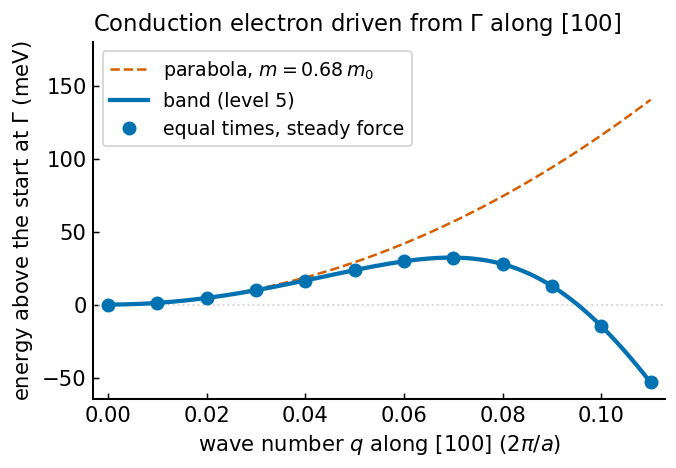

**Temur:** So here is one electron in a zinc-blende crystal, released at $\Gamma$ in the conduction band and pushed along [100] by a force that never changes. The dots are snapshots at equal times. By the last one it must be farther ahead than ever.

**Nayra:** I say that at the last dot it is behind the place where it started.

**Temur:** Behind? The dots march to the right in equal steps.

**Nayra:** They march in $q$, the wave number. A steady force $F$ gives $\hbar\,dk/dt = F$, with $k = 2\pi q/a$ and $a$ the lattice constant, so equal times mean equal steps in $q$. That says nothing yet about where the electron is.

**Temur:** Nor does the other axis. It's an energy.

**Nayra:** Look at the last dot and the dotted line at zero. The electron has less energy than it had at the start. The crystal's own potential is already contained in the band energy, so only our force can change that energy, and it does so by work: $E - E_0 = Fx$, where $x$ is the displacement. $F$ is positive. What sign has $x$?

**Temur:** Negative. All right, it's behind. But then the whole vertical axis is a position axis, up to the factor $F$.

**Nayra:** And the horizontal one is a clock. The blue curve is the electron's path, position against time.

**Temur:** Let me put a scale on it, then. Take an electric field of strength 1 MV/m, directed so that it pushes the electron forward. The force is 1 meV per nanometre, so I can read the meV as nanometres. With $a = 4.364$ Å, a step of 0.01 in $q$ is $\Delta k = 1.44\times10^{8}\ \mathrm{m^{-1}}$, and $\hbar\,\Delta k/F$ comes to about 95 fs between dots.

**Nayra:** Follow it, then.

**Temur:** It starts from rest, since the curve is flat at $\Gamma$. For the first three intervals it keeps close to the orange parabola, which is Newton's path for a particle of 0.68 free-electron masses. Then it lags. At the highest dot, after seven intervals or about 0.66 ps, it's some 32 nm out and practically at rest. The Newtonian particle would be near 57 nm by then, and still gaining speed.

**Nayra:** When did our electron begin to slow down?

**Temur:** Before the top, obviously. The speed is the climb from one dot to the next, so I look for the pair with the largest climb on the way up. Found it: about 7 nm in 95 fs, roughly $7\times10^{4}$ m/s. After that pair the climbs shrink, although the push is the same.

**Nayra:** That's where the curve stops bending upwards and starts bending downwards. The acceleration is $F$ times the curvature $d^2E/dk^2$, divided by $\hbar^2$. Past that point the curvature is negative, so a forward push produces a backward acceleration. That is what a negative effective mass means, and here you can watch it act well before the electron turns round.

**Temur:** And the way home is quicker. Seven intervals out; counting from the top dot to the dotted line, I need far fewer to get back. In the last interval drawn it covers nearly 40 nm, backwards, more than five times its best forward stride.

**Nayra:** All that time it moves against the force, so it does work on the field. By the dotted line it has returned everything it was given.

**Temur:** Yet it goes on paying beyond the line. From what account?

**Nayra:** From the height at which we released it. $\Gamma$ is only a local minimum of this band. Measured from the top of the valence band, the level lies at 6.11 eV at $\Gamma$ and at 2.61 eV at X, the zone boundary at $q = 1$. There are 3.5 eV to give away along this line, and the figure shows the first few hundredths of an eV.

**Temur:** How far do you trust the turning point? This is a tight-binding model.

**Nayra:** Its parameters were fitted to the gaps at $\Gamma$, X and L, not to the shape of the band near $\Gamma$. Other fits of the same kind, with the same three gaps, give masses at $\Gamma$ from 0.59 to 0.74. So I wouldn't defend the 32 nm. But I would defend the return.

**Temur:** Because of the two gaps! The band starts upwards from $\Gamma$ and has to arrive at X 3.5 eV lower. A continuous curve must cross the starting energy somewhere between, and at that crossing $x = 0$.

**Nayra:** Provided the electron stays in this band and nothing scatters it on the way. Nearly a picosecond without a collision is a lot to ask.

**Temur:** Then I push ten times harder. The dots stay where they are on the plot, but they are now 9.5 fs apart, and each meV is a tenth of a nanometre. It turns after 3.2 nm.

**Nayra:** So the harder you push it, the less far it gets before it comes back.

Time and hardware: a run of the calculation behind this took 0.13 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
